\section*{Nitrogen site-blocking shift of the crystallisation temperature}

\textbf{Statement.} An amorphous oxide film is held at the constant absolute temperature $T$ for a time $t$. A nucleus can form on a cluster of $n$ anion sites if none of them holds nitrogen. If a fraction $y$ of the anion sites holds randomly placed, immobile nitrogen, the temperature at which one nucleation event is expected during the anneal is
\begin{equation}
T_x(y)=\frac{E}{k\left[\ln(R_0t)+n\ln(1-y)\right]},
\qquad \ln(R_0t)+n\ln(1-y)>0 .
\label{eq:main}
\end{equation}
Here $E>0$ is the nucleation barrier, $k$ the Boltzmann constant and $R_0$ the rate prefactor of the whole film region without nitrogen.

\textbf{Premises and conventions.}
\begin{itemize}
\item The region contains $M$ candidate clusters, each made of $n\ge 1$ distinct anion sites.
\item Each anion site holds nitrogen with probability $y$, independently of the others, where $0\le y<1$. Empty anion sites count as sites and do not block.
\item On each open cluster, nucleation events form a Poisson process of rate $\nu e^{-E/kT}$, independent of the events on all other clusters. A blocked cluster has rate zero. The prefactor is $R_0=M\nu$.
\item $M$, $\nu$, $E$ and $n$ do not depend on $y$ or $T$.
\item The crystallisation temperature $T_x$ is defined by an expected number of events equal to one in the region during $t$. The expectation covers both the nitrogen placement and the random events. Growth after nucleation does not enter this definition.
\end{itemize}

The problems below prove \eqref{eq:main}, derive the shift it implies and apply it to a model film of ZrO$_2$ composition.

\subsection*{Problem 1. How many clusters stay open?}

Show that a given cluster is free of nitrogen with probability
\begin{equation}
p=(1-y)^n ,
\label{eq:p}
\end{equation}
and that the expected number of open clusters is $Mp$, even if clusters share sites. Show also what sharing does to the correlation between two clusters.

\textbf{Solution.} One site is free of nitrogen with probability $1-y$. The $n$ sites of a cluster are distinct and independently occupied, so the probabilities multiply and give \eqref{eq:p}.

Let $X_i=1$ if cluster $i$ is open and $X_i=0$ if it is blocked. Then $\langle X_i\rangle=p$. The expectation of a sum is the sum of the expectations, whether or not the terms are independent:
\begin{equation}
\Big\langle\sum_{i=1}^{M}X_i\Big\rangle=\sum_{i=1}^{M}\langle X_i\rangle=Mp .
\label{eq:open}
\end{equation}

Two clusters that share $s$ sites cover $2n-s$ distinct sites. Both are open with probability $(1-y)^{2n-s}$, so their covariance is
\begin{equation}
\langle X_iX_j\rangle-\langle X_i\rangle\langle X_j\rangle=(1-y)^{2n-s}-(1-y)^{2n}\ge 0 .
\end{equation}
Sharing therefore changes the spread of the number of open clusters and leaves its mean at $Mp$.

\subsection*{Problem 2. What if the number of nitrogen atoms is fixed?}

Let the film have $N$ anion sites and exactly $Q=yN$ nitrogen atoms, with every arrangement equally probable. Show that the probability $q$ of an open cluster tends to $(1-y)^n$ as $N\to\infty$ at fixed $n$ and $y$, with
\begin{equation}
q=(1-y)^n\left[1-\frac{n(n-1)}{2N}\,\frac{y}{1-y}+O(N^{-2})\right].
\label{eq:finite}
\end{equation}

\textbf{Solution.} Inspect the sites of the cluster one after another. If the first $j$ sites are free of nitrogen, $N-j$ sites remain, of which $N-Q-j$ are free. Hence
\begin{equation}
q=\prod_{j=0}^{n-1}\frac{N-Q-j}{N-j}
=\prod_{j=0}^{n-1}\frac{1-y-j/N}{1-j/N}.
\label{eq:hyper}
\end{equation}
For fixed $n$, each of the finitely many factors tends to $1-y$, which proves the limit.

For the first correction, take the logarithm and expand in $1/N$:
\begin{equation}
\ln\frac{q}{(1-y)^n}
=\sum_{j=0}^{n-1}\left[-\frac{j}{N(1-y)}+\frac{j}{N}\right]+O(N^{-2})
=-\frac{y}{N(1-y)}\sum_{j=0}^{n-1}j+O(N^{-2}).
\end{equation}
The sum equals $n(n-1)/2$, and exponentiation gives \eqref{eq:finite}. Independent placement and a fixed nitrogen content thus lead to the same blocking factor in the limit of a large film. The following problems use independent placement.

\subsection*{Problem 3. From the blocking factor to a temperature}

Show that the expected number of nucleation events is
\begin{equation}
\mathcal N(T)=R_0t\,(1-y)^n e^{-E/kT},
\label{eq:count}
\end{equation}
that $\mathcal N=1$ has the single solution \eqref{eq:main} if $R_0t(1-y)^n>1$, and that it has no solution at finite temperature otherwise. For $R_0t>1$, find the nitrogen fraction at which the solution is lost.

\textbf{Solution.} The nitrogen is immobile, so an open cluster stays open during the anneal. A Poisson process of constant rate $\nu e^{-E/kT}$ has the expected count $\nu t e^{-E/kT}$ in the time $t$. Multiplication by the expected number of open clusters from \eqref{eq:open} gives $Mp\,\nu t e^{-E/kT}$, which is \eqref{eq:count} with $R_0=M\nu$.

As $T$ rises from zero to infinity, $e^{-E/kT}$ rises strictly from 0 towards 1 without reaching it. The count $\mathcal N$ therefore runs through every value between 0 and $R_0t(1-y)^n$ once. The value 1 lies in this interval if and only if $R_0t(1-y)^n>1$. The logarithm of this condition is the positive bracket required in \eqref{eq:main}. When it holds, $\mathcal N=1$ gives
\begin{equation}
\frac{E}{kT_x}=\ln\left[R_0t(1-y)^n\right]=\ln(R_0t)+n\ln(1-y),
\label{eq:log}
\end{equation}
and solving for $T_x$ proves \eqref{eq:main}.

The bracket vanishes at
\begin{equation}
y_*=1-(R_0t)^{-1/n}.
\label{eq:ystar}
\end{equation}
As $y$ approaches $y_*$ from below, $T_x$ diverges. For $y\ge y_*$ the expected count stays below one at every finite temperature.

\subsection*{Problem 4. How probable is nucleation at $T_x$?}

An expected count of one does not mean that one event is certain. Let the clusters be disjoint. Show that at $T=T_x(y)$ the probability $P_0$ of no event obeys
\begin{equation}
\ln P_0=-1+\frac{1-p}{2pM}+O(M^{-2})
\label{eq:p0}
\end{equation}
for large $M$ at fixed $p$, so that at least one event occurs with a probability that tends to $1-1/e$.

\textbf{Solution.} At $T_x$ the expected count on one open cluster is $\lambda=1/(Mp)$, because $Mp\lambda=1$. An open cluster has no event with probability $e^{-\lambda}$, and a blocked cluster has none with probability 1. Averaged over the nitrogen placement, one cluster has no event with probability $1-p+pe^{-\lambda}$. Disjoint clusters have independent nitrogen occupations, and the events on different clusters are independent, so
\begin{equation}
P_0=\left[1-p\left(1-e^{-1/(Mp)}\right)\right]^M .
\end{equation}
Put $u=1/M$. The expansion of the exponential gives
\begin{equation}
p\left(1-e^{-u/p}\right)=u-\frac{u^2}{2p}+O(u^3),
\end{equation}
and with $\ln(1-z)=-z-z^2/2+O(z^3)$ it follows that
\begin{equation}
\ln\left[1-p\left(1-e^{-u/p}\right)\right]
=-u+\frac{u^2}{2}\left(\frac1p-1\right)+O(u^3).
\end{equation}
Multiplication by $M=1/u$ yields \eqref{eq:p0}. In the limit $M\to\infty$, $P_0=1/e$, and the probability of at least one event is 0.632. This limit contains neither $y$ nor $n$.

\subsection*{Problem 5. The shift}

Write $T_0=T_x(0)$, $L=\ln(R_0t)$ and $b=-n\ln(1-y)\ge 0$, with $L>b$. Show that
\begin{equation}
\Delta T=T_x(y)-T_0=T_0\,\frac{b}{L-b},
\label{eq:shift}
\end{equation}
that for small $y$
\begin{equation}
\Delta T=\frac{nkT_0^2}{E}\,y\left[1+\left(\frac12+\frac nL\right)y+O(y^2)\right],
\label{eq:linear}
\end{equation}
and that the term linear in $y$ is a lower bound on the shift.

\textbf{Solution.} In this notation $T_0=E/(kL)$ and $T_x(y)=E/[k(L-b)]$. Therefore
\begin{equation}
\frac{T_x(y)}{T_0}=\frac{L}{L-b},\qquad
\frac{T_x(y)}{T_0}-1=\frac{b}{L-b},
\end{equation}
which is \eqref{eq:shift}. Since $b\ge0$ and $L-b>0$, nitrogen raises $T_x$ or, at $y=0$, leaves it unchanged. The relative shift $\Delta T/T_0$ does not contain the barrier $E$.

For small $y$, $b=n(y+y^2/2)+O(y^3)$ and $b/(L-b)=b/L+b^2/L^2+O(b^3)$. Together they give
\begin{equation}
\frac{\Delta T}{T_0}=\frac nL\,y+\left(\frac{n}{2L}+\frac{n^2}{L^2}\right)y^2+O(y^3).
\end{equation}
With $1/L=kT_0/E$ in the common factor $n/L$, this is \eqref{eq:linear}.

For the bound, $-\ln(1-y)\ge y$ gives $b\ge ny$, and $0<L-b\le L$ gives $b/(L-b)\ge b/L$. Hence $\Delta T\ge T_0\,ny/L=nkT_0^2y/E$.

The reciprocal of \eqref{eq:main} is
\begin{equation}
\frac1{T_x(y)}=\frac1{T_0}+\frac{nk}{E}\ln(1-y).
\end{equation}
A plot of $1/T_x$ against $\ln(1-y)$ at fixed $t$ is thus a straight line of slope $nk/E$.

\subsection*{Problem 6. Nitrogen as lost annealing time}

Let $T_x(y,t)$ denote \eqref{eq:main} with its time argument shown. Show that
\begin{equation}
T_x(y,t)=T_x\big(0,\,t(1-y)^n\big),
\label{eq:time}
\end{equation}
and find the time $t'$ that a film with nitrogen needs at $T_0=T_x(0,t)$ to reach one expected event.

\textbf{Solution.} The bracket in \eqref{eq:main} equals $\ln[R_0\,t(1-y)^n]$. This is the bracket of a nitrogen-free film annealed for the time $t(1-y)^n$, which proves \eqref{eq:time}.

At $T_0$ the definition gives $R_0te^{-E/kT_0}=1$. By \eqref{eq:count}, the film with nitrogen then has the expected count $(1-y)^n$ after the time $t$. The count is proportional to time, so one expected event requires
\begin{equation}
t'=\frac{t}{(1-y)^n}.
\label{eq:tprime}
\end{equation}
The blocking can be offset at fixed temperature by the longer time $t'$, or at fixed time by the temperature rise \eqref{eq:shift}.

\subsection*{Problem 7. A model ZrO$_2$ film in a 60 s anneal}

A model film of ZrO$_2$ composition has 2 percent of its anion sites occupied by nitrogen and is annealed for 60 s. The following parameters are assumed: the region has $M=$ 10⁸ candidate clusters, the prefactor per cluster is $\nu=$ 10¹³ s$^{-1}$, the barrier is $E=$ 3.5 eV, and a nucleus needs $n=$ 60 nitrogen-free anion sites. Find $T_0$, $T_x(y)$ and the shift. Repeat the calculation for the assumed sizes $n=$ 30 and $n=$ 90. Convert the anion-site fraction to an atomic fraction, with formal charges Zr$^{4+}$, O$^{2-}$ and N$^{3-}$ and with charge balance by empty anion sites.

\textbf{Solution.} For $n=$ 60 the model's crystallisation temperature rises from 774.4 K to 792.7 K, a shift of 18.3 K. All temperatures found here belong to the model with its assumed parameters.

\emph{Composition.} There are two anion sites per Zr, so there are $2y$ nitrogen atoms per Zr. Each replacement of O$^{2-}$ by N$^{3-}$ adds one negative charge, and each removed O$^{2-}$ takes away two. One empty site therefore balances two nitrogen atoms, and the composition is ZrO$_{2-3y}$N$_{2y}$ with $y$ empty sites per Zr. The atomic fraction of nitrogen is
\begin{equation}
x_{\mathrm N}=\frac{2y}{1+(2-3y)+2y}=\frac{2y}{3-y},
\end{equation}
which is 1.34 percent. The fraction that enters \eqref{eq:main} is $y$, not $x_{\mathrm N}$.

\emph{Reference temperature.} The prefactor of the region is $R_0=M\nu=$ 1.00 × 10²¹ s$^{-1}$, so that $L=\ln(R_0t)=$ 52.45. Then $T_0=E/(kL)=$ 774.4 K.

\emph{Blocking.} For $n=$ 60, a cluster is open with probability $(1-y)^n=$ 0.298, and $b=-n\ln(1-y)=$ 1.21. The bracket $L-b=$ 51.24 is positive, as \eqref{eq:main} requires. Division of $E/k$ by this bracket gives $T_x(y)=$ 792.7 K.

\emph{Check by the expansion.} The linear term of \eqref{eq:linear} gives 17.7 K, below the full shift as the bound in Problem 5 demands. With the quadratic term included, the expansion gives 18.3 K.

The shift curves bend upwards as the nitrogen fraction grows, and they are steeper for larger nuclei. The figure shows $\Delta T$ against $y$ for the three assumed values of $n$, with $t=$ 60 s, $M=$ 10⁸, $\nu=$ 10¹³ s$^{-1}$ and $E=$ 3.5 eV held fixed. The linear term for $n=$ 60 stays below the full shift for that size, and the gap widens with $y$.

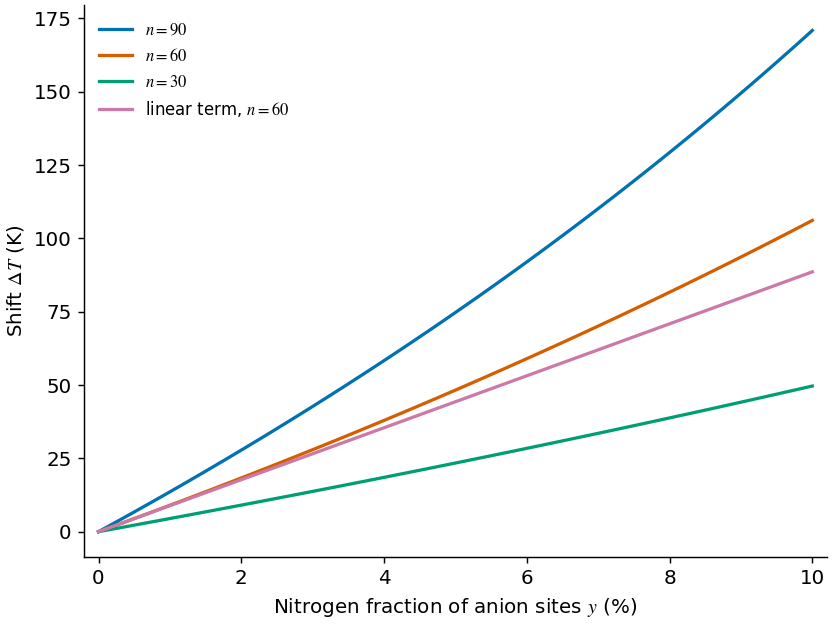

\emph{Dependence on nucleus size.} The same steps with the three assumed values of $n$ give the following table, in which $t'$ is the time from \eqref{eq:tprime} needed at $T_0$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$n$ & $(1-y)^n$ & $T_x(y)$ (K) & $\Delta T$ (K) & $t'$ (s)\\
\hline
30 & 0.545 & 783.4 & 9.1 & 110\\
60 & 0.298 & 792.7 & 18.3 & 202\\
90 & 0.162 & 802.2 & 27.8 & 370\\
\hline
\end{tabular}
\end{center}

\emph{Limit of the solution.} For $n=$ 60, equation \eqref{eq:ystar} gives $y_*=$ 58.3 percent. The nitrogen fraction of the film lies below this value, so a finite $T_x$ exists. If the film is instead held at the nitrogen-free value $T_0$ for 60 s, the expected number of events is 0.298 rather than one.